# Proton speed-up in a film with fewer carriers

Hydrogen in an n-type oxide can sit as a proton, with its electron in the conduction band. When a sealed film levels an uneven hydrogen profile, the fast electrons run ahead and the resulting field pulls the protons along. The speed-up $D/D_p$ compares the effective diffusivity with the bare proton value.

The curves come from linearized drift-diffusion combined with Gauss's law, for a weak half-cosine profile across the film. The model has a relative permittivity of 10, hydrogen as the only source of charge, and no trapping or Coulomb correlation.

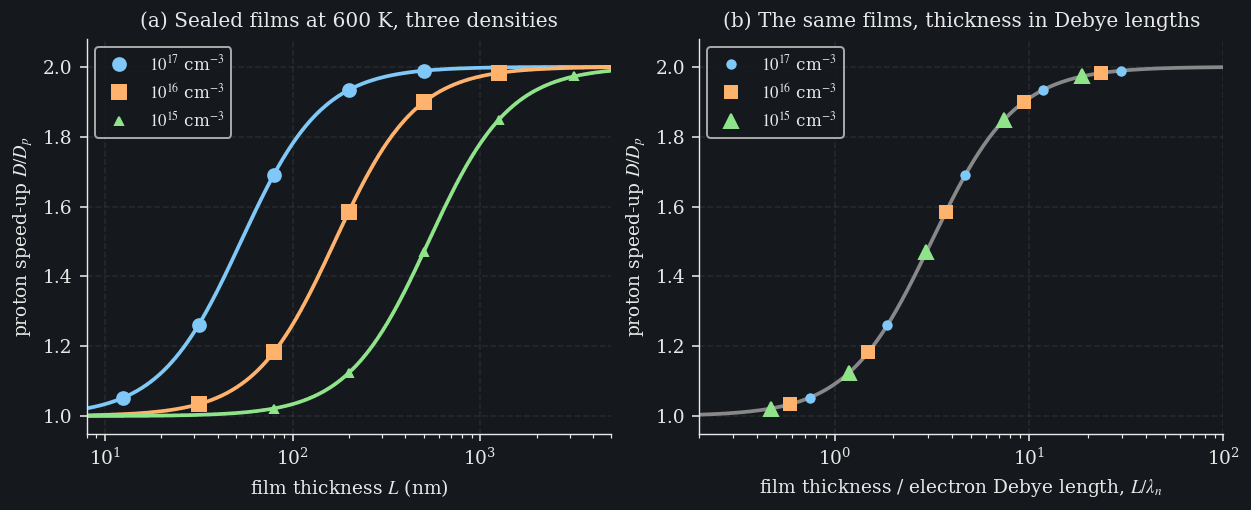

**Question.** A film at 600 K holds only $10^{14}\ \mathrm{cm^{-3}}$ of protons and as many electrons, a density not drawn. Over which thickness range does its speed-up climb from 1.05 (field negligible) to 1.9 (field nearly doubles the rate)?

- **A.** 0.04 to 0.5 µm
- **B.** 0.12 to 1.6 µm
- **C.** 0.4 to 5 µm
- **D.** 1.2 to 16 µm

**Answer: C.**

In panel (a), each tenfold drop in density moves the curve to the right by the same distance without changing its shape. Measure that distance between orange and green at any fixed height: it is half a decade, a factor $\sqrt{10}\approx3.2$. Find where green passes 1.05 and 1.9, and shift both points once more.

Panel (b) shows why this works. Thickness enters only through $L/\lambda_n$, and the electron Debye length $\lambda_n$ grows as $1/\sqrt{c}$ when the density $c$ falls. At $10^{14}\ \mathrm{cm^{-3}}$ it is about 0.53 µm. Multiplying this by the two crossings on the grey curve gives the same range.

The grey curve also shows that a film one Debye length thick gains little. What counts is the profile's wavenumber, $k=\pi/L$: the gain is half complete when $k\lambda_n=1$, at $L=\pi\lambda_n$.

**Why the others fail**

- **A** shifts the green curve the wrong way. Fewer electrons screen over a longer distance, so the film must be thicker. At 0.5 µm this film has a speed-up of only about 1.08.
- **B** is the range of the green curve itself, as if the last drop in density changed nothing. At 1.6 µm the thinner electron population gives about 1.5, far from 1.9.
- **D** takes the Debye length as proportional to $1/c$, which would put the curves a full decade apart. At 1.2 µm the speed-up is already about 1.3, so the field is no longer negligible.